\section*{Iron memory tail in a GaN buffer: limits and scaling}

\subsection*{Model}
When the iron source is shut off, the growth surface holds an areal density $\Theta_0$ of iron. Each new monolayer of thickness $d$ takes up a fraction $\varepsilon=1-R$ of the iron then on the surface, and the fraction $R$ stays there ($0<R<1$). With constant $R$, no desorption and no bulk diffusion, monolayer $n=0,1,2,\dots$, whose lower face is at $z=nd$, has the iron density
\begin{equation}
N_n=\frac{\varepsilon\Theta_0}{d}R^n=N_0e^{-nd/\lambda},\qquad
N_0=\frac{\varepsilon\Theta_0}{d},\qquad \lambda=\frac{d}{\ln(1/R)} .
\end{equation}
The curve $N_{\mathrm{Fe}}(z)=N_0e^{-z/\lambda}$ passes through these values.

Let each iron atom accept one electron from a uniform density $N_D$ of shallow donors, with local neutrality and no other charges. Compensation ends where $N_{\mathrm{Fe}}=N_D$. For $q=N_0/N_D\ge 1$,
\begin{equation}
z_c=\lambda\ln q .
\end{equation}

\subsection*{Dimensional analysis}
The quantities $z_c,d,N_0,N_D,R$ form the groups $z_c/d$, $R$, $q$ and $N_0d^3$. The densities enter the model through their ratio, so $N_0d^3$ drops out:
\begin{equation}
\frac{z_c}{d}=\frac{\ln q}{\ln(1/R)} .
\end{equation}
At fixed $R$ and $q$, both $\lambda$ and $z_c$ are proportional to $d$.

\subsection*{Regimes of $R$}
\textbf{Strong retention, $\varepsilon\to0$.} Inserting $\ln(1/R)=\varepsilon+\varepsilon^2/2+\varepsilon^3/3+\dots$ gives
\begin{equation}
\frac{\lambda}{d}=\frac1\varepsilon-\frac12-\frac{\varepsilon}{12}-\dots
\end{equation}
To leading order, halving the uptake fraction doubles the tail.

\textbf{Weak retention, $R\to0$.} The first monolayer takes the share $1-R$ of the iron. The mean depth of the iron, measured to lower faces, is
\begin{equation}
\langle z\rangle=d\sum_{n=0}^{\infty}n(1-R)R^n=\frac{dR}{1-R}=d\,(R+R^2+\dots).
\end{equation}
The crossover $\lambda=d$ lies at $R=1/e$.

\subsection*{Regimes of $q$}
Near threshold, $q=1+\delta$ gives $z_c=\lambda(\delta-\delta^2/2+\dots)$. For large $q$, multiplying $N_0$ by $k$ adds $\lambda\ln k$, a relative change $\ln k/\ln q$ that vanishes as $q\to\infty$. The crossover $z_c=\lambda$ lies at $q=e$.

\subsection*{Fixed reservoir}
If $\Theta_0$ is held fixed instead of $N_0$, then $q=S\varepsilon$ with $S=\Theta_0/(dN_D)$. For $\varepsilon\ll1$,
\begin{equation}
z_c\simeq\frac{d}{\varepsilon}\ln(S\varepsilon),\qquad
\frac{dz_c}{d\varepsilon}\simeq\frac{d}{\varepsilon^2}\left[1-\ln(S\varepsilon)\right].
\end{equation}
For $S\gg e$ the maximum is therefore at $\varepsilon^*\simeq e/S$, with $z_{\max}\simeq Sd/e=\Theta_0/(eN_D)$. Stronger retention beyond this point shortens the compensated region, which vanishes at $\varepsilon=1/S$.

\subsection*{Numbers}
Take $R=$ 0.999 and $d=$ 0.259 nm, with assumed densities $N_0=$ 10¹⁸ cm$^{-3}$ and $N_D=$ 10¹⁶ cm$^{-3}$.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
$d/\varepsilon$ & 259.000 nm \\
$\lambda$ & 258.870 nm \\
Length per decade, $\lambda\ln 10$ & 596 nm \\
$z_c$ & 1.19 $\mu$m \\
$\Theta_0=N_0d/\varepsilon$ & 2.59 × 10¹³ cm$^{-2}$ \\
$\varepsilon^*$ at this $\Theta_0$ & 2.72 × 10⁻⁵ \\
$z_{\max}$ at this $\Theta_0$ & 9.53 $\mu$m \\
\hline
\end{tabular}
\end{center}

The decay length follows from $R$ and $d$ alone; the last four rows depend on the assumed densities. Here $\varepsilon>\varepsilon^*$, so at fixed reservoir a small increase of $R$ moves the end of compensation further from the shut-off plane.

The compensated depth climbs steeply from zero at $\varepsilon=1/S$ to a single maximum at $\varepsilon^*$, then falls as the uptake fraction grows. The curve shows $z_c=d\ln(S\varepsilon)/\ln[1/(1-\varepsilon)]$ with $\Theta_0=$ 2.59 × 10¹³ cm$^{-2}$, $N_D=$ 10¹⁶ cm$^{-3}$ and $d=$ 0.259 nm held fixed. The uptake fraction used in the table, $\varepsilon=$ 0.001, lies on the falling side.

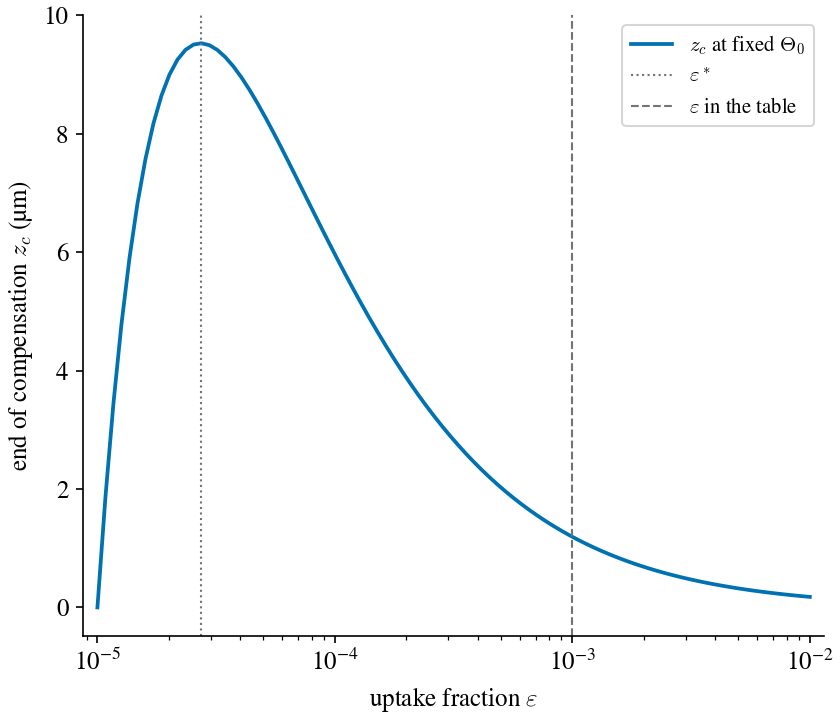

